The Young–Dupré form of the Bauer growth criterion

A deposited film can cover its substrate in flat layers or gather into three-dimensional islands. For an unstrained film with isotropic surface energy, the choice with the lower free energy follows from comparing two works of separation: that of film from substrate, and that of film from film. The derivation below obtains this comparison, shows that it decides between layers and islands, and connects it with the contact angle.

1. Premises and conventions

The film has surface free energy γ_f per unit area, the bare substrate γ_s, and the interface between them γ_i. All three are taken at the same temperature and in the same ambient, and γ_f and γ_s are positive. The following premises hold throughout.

(a) γ_f does not depend on the orientation of the surface, and none of the three energies depends on film thickness or surface curvature.

(b) The film is unstrained, so there is no elastic energy.

(c) The substrate is flat and rigid. It is represented by a square region of area A with periodic lateral boundaries, so that a continuous film has no outer rim.

(d) Configurations are compared at fixed film volume V and fixed temperature. The bulk free energy of the film is then the same in each of them and cancels. Gravity and the line energy of the island edge are left out.

"Favoured" means lower in free energy under these premises. The contact angle θ is measured through the film, between the substrate plane and the tangent to the film surface at the edge.

2. Adhesion and cohesion

The work of adhesion W is the reversible work per unit area that separates the film from the substrate. Before separation a unit area carries the energy γ_i. Afterwards it carries one unit area of film surface and one of substrate surface. Hence

W = γ_f + γ_s − γ_i.   (1)

This is Dupré's relation. It contains no contact angle.

The work of cohesion W_c is the corresponding work for a cut through the bulk of the film. Before the cut there is no interface, and afterwards there are two film surfaces:

W_c = 2γ_f.   (2)

3. The criterion in terms of adhesion

Replacing a unit area of bare substrate by a flat film removes γ_s and adds γ_f + γ_i. The energy released is the spreading energy

S = γ_s − γ_f − γ_i.   (3)

Bauer's condition for layers is γ_f + γ_i ≤ γ_s, which is S ≥ 0. Equation (1) gives γ_s − γ_i = W − γ_f. Inserting this into (3) yields

S = W − 2γ_f = W − W_c.   (4)

Therefore

γ_f + γ_i ≤ γ_s  ⇔  W ≥ 2γ_f.   (5)

The equivalence is algebraic and holds for any values of the three energies. It remains to prove that the sign of S decides which configuration is favoured.

4. Layers have the lowest energy when W ≥ 2γ_f

Let a film of arbitrary shape have free surface area A_t and cover the substrate area A_b. Its energy relative to the bare substrate is

E = γ_f A_t − (γ_s − γ_i) A_b.   (6)

From (3), γ_s − γ_i = γ_f + S, so

E = γ_f (A_t − A_b) − S A_b.   (7)

A vertical line drawn upward from any covered point of the substrate must leave the film through its free surface. The projection of the free surface onto the substrate plane therefore contains the covered area. Projection onto a plane does not increase area, so A_t ≥ A_b. In addition, A_b ≤ A. If S ≥ 0, both facts bound (7) from below:

E ≥ −S A.   (8)

A flat film over the whole region has A_t = A_b = A and energy

E_layer = −S A.   (9)

It reaches the bound, so no other shape of the same volume has a lower energy. This proves that W ≥ 2γ_f favours layers.

The case of equality has a direct interpretation. If the substrate is the film material itself, continued without a fault, then γ_i = 0 and γ_s = γ_f. Equation (1) gives W = 2γ_f, and S = 0. A film growing on its own bulk thus lies at the threshold, on the side of layers.

5. The energy of an island

Now consider one island in the form of a spherical cap with radius of curvature R and contact angle θ. Write c = cos θ. With the substrate at height z = 0, the centre of the sphere is at z = −Rc and the top of the cap at z = R(1 − c). The horizontal section at height z has area π[R² − (z + Rc)²]. Integration over the height gives the volume, and elementary geometry gives the areas:

V = (π/3) R³ (1 − c)² (2 + c),
A_t = 2πR² (1 − c),
A_b = πR² (1 − c²).   (10)

Define the dimensionless number

m = (γ_s − γ_i)/γ_f = W/γ_f − 1,   (11)

where the second form follows from (1). Equation (6) becomes

E = πγ_f R² (1 − c)[2 − m(1 + c)].   (12)

The volume is fixed, so R depends on c through (10):

R = [V/((π/3)(1 − c)²(2 + c))]^(1/3).   (13)

Substitution into (12) gives

E = πγ_f [V/(π/3)]^(2/3) g(c),
g(c) = [2 − m(1 + c)] (1 − c)^(−1/3) (2 + c)^(−2/3).   (14)

To differentiate g, set u = 2 − m(1 + c) and take out the common powers:

dg/dc = (1 − c)^(−4/3) (2 + c)^(−5/3) × { −m(1 − c)(2 + c) + u[(2 + c) − 2(1 − c)]/3 }.

The square bracket divided by 3 equals c. The braces therefore contain

−m(2 − c − c²) + 2c − mc − mc² = 2(c − m),

and

dg/dc = 2(c − m)(1 − c)^(−4/3)(2 + c)^(−5/3).   (15)

For −1 < c < 1 both powers are positive, so the sign of the derivative is that of c − m.

6. Young's equation and its range

Suppose −1 < m < 1. By (15), the energy falls as c rises towards m and grows beyond it. The cap of lowest energy has c = m, or

γ_f cos θ = γ_s − γ_i.   (16)

This is Young's equation. Combined with (11) it gives the Young–Dupré relation

W = γ_f (1 + cos θ),  for 0 < W < 2γ_f.   (17)

The stated range is the condition −1 < m < 1 written in terms of W. Since 1 + cos θ = 2 cos²(θ/2), the relation can also be written as

W/W_c = cos²(θ/2).   (18)

The contact angle thus measures adhesion as a fraction of cohesion.

At W = 2γ_f the number m equals 1, and the angle of lowest energy has gone to zero. For W > 2γ_f, m exceeds 1 and dg/dc is negative for every c between −1 and 1. The cap then lowers its energy by flattening at each finite angle, and Young's equation has no real solution for θ. Equation (17) cannot describe this regime, because its right-hand side does not exceed 2γ_f. The growth criterion (5) therefore rests on Dupré's relation (1), which remains valid on both sides of the threshold. The angle form (17) belongs to the island side and meets the criterion at θ = 0.

The minimum of the cap energy moves to larger c as adhesion grows, until at W = 2γ_f the curve falls all the way towards c = 1. Plotted is g(c) from (14) for four ratios W/γ_f, with the film volume V and the surface energy γ_f held fixed. Above the threshold the curve also falls throughout, so no finite contact angle is preferred.

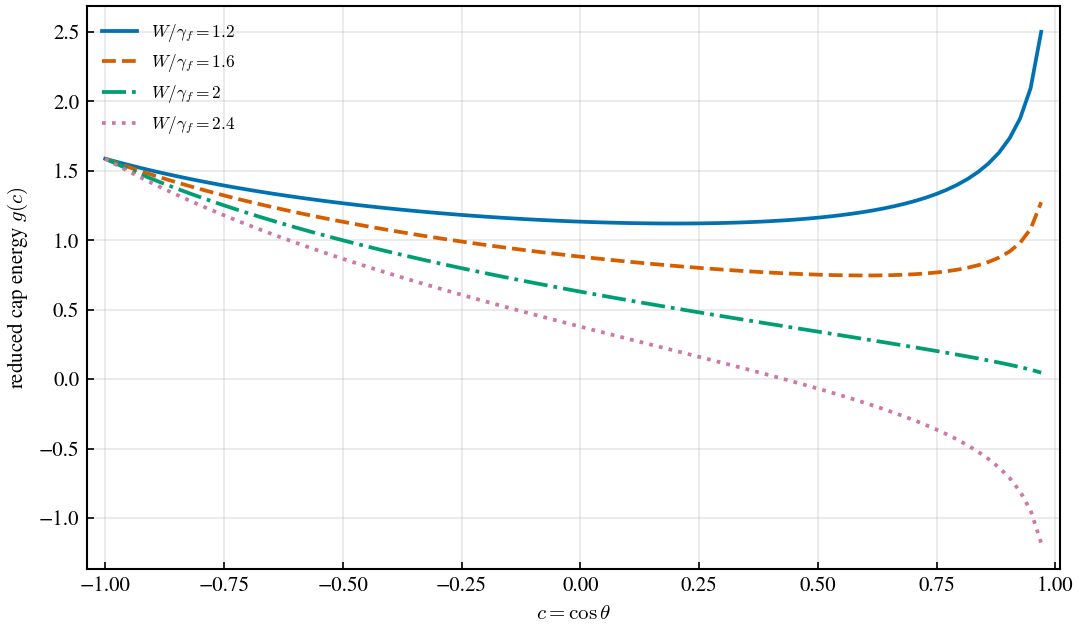

7. Islands are favoured when 0 < W < 2γ_f

For c = m the first factor of g is 2 − m − m² = (1 − m)(2 + m). The energy of the optimum cap is then

E_cap = γ_f [9πV² (1 − m)² (2 + m)]^(1/3).   (19)

Compare it with a flat film of thickness h = V/A. From (4), (9) and (11), this film has the energy

E_layer = (2γ_f − W)A = γ_f (1 − m)A.   (20)

Setting V = Ah in (19) and dividing by (20) gives

E_cap/E_layer = (A*/A)^(1/3),   (21)

with

A* = 9πh² (2 + m)/(1 − m) = 9πh² (γ_f + W)/(2γ_f − W).   (22)

Both energies are positive, so the island is lower if A > A*.

The island must also fit into the square region. At A = A*, equation (13) with c = m gives h = R(1 − c)/3. There are two cases.

• For c ≥ 0 the widest section of the cap is its base. At A = A* the base occupies the fraction A_b/A* = (1 + c)/(2 + c), which is less than 2/3.

• For c < 0 the widest section is the equator of the sphere. It occupies the fraction πR²/A* = 1/[(1 − c)(2 + c)]. The denominator equals 2 − c(1 + c), which is greater than 2 for −1 < c < 0, so the fraction is less than 1/2.

A circle fits into a square if it occupies at most the fraction π/4 of its area, and π/4 is greater than 2/3. The island therefore fits at A = A*. At fixed h its sectional areas grow as V^(2/3), hence as A^(2/3), while the region grows as A. The island also fits for every larger A.

Thus, for 0 < W < 2γ_f, a flat film of given thickness h is not the state of lowest energy once its area exceeds A*. An island of the same volume lies lower. Together with section 4, this establishes the criterion for extended films:

W ≥ 2γ_f: layers are favoured;
0 < W < 2γ_f: three-dimensional islands are favoured.   (23)

8. Numerical illustration: a model of Pd on alumina

Represent a palladium film on alumina by a model with three assumed energies: γ_f = 2.0 J/m² for the metal surface, γ_s = 1.6 J/m² for the oxide surface, and γ_i = 1.2 J/m² for the interface. The results below belong to this model. Premises (a) to (d) apply.

Dupré's relation (1) gives the adhesion

W = γ_f + γ_s − γ_i = 2.40 J/m².

The cohesion is W_c = 2γ_f = 4 J/m². Adhesion is smaller than cohesion, and (4) gives S = −1.60 J/m². The original form of the criterion agrees: γ_f + γ_i = 3.20 J/m² exceeds γ_s. The model film favours islands.

Their contact angle follows from (17):

cos θ = W/γ_f − 1 = 0.200,  θ = 78.5°.

Now take a flat film of thickness h = 2 nm on a square region of side 40 nm. From (22), the threshold area is A* = 311 nm², and the region has the larger area A = 1600 nm². The two energies relative to the bare substrate are

E_layer = 2.56 × 10⁻¹⁵ J,
E_cap = 1.48 × 10⁻¹⁵ J.

Their ratio is 0.579, as (21) requires. Equation (13) gives the island a radius of curvature R = 12.9 nm. Its height is R(1 − cos θ) = 10.4 nm and its base diameter is 2R sin θ = 25.4 nm, so it fits into the region.

With γ_f fixed, the adhesion of the model would have to rise by 2γ_f − W = 1.60 J/m² to reach the threshold for layers.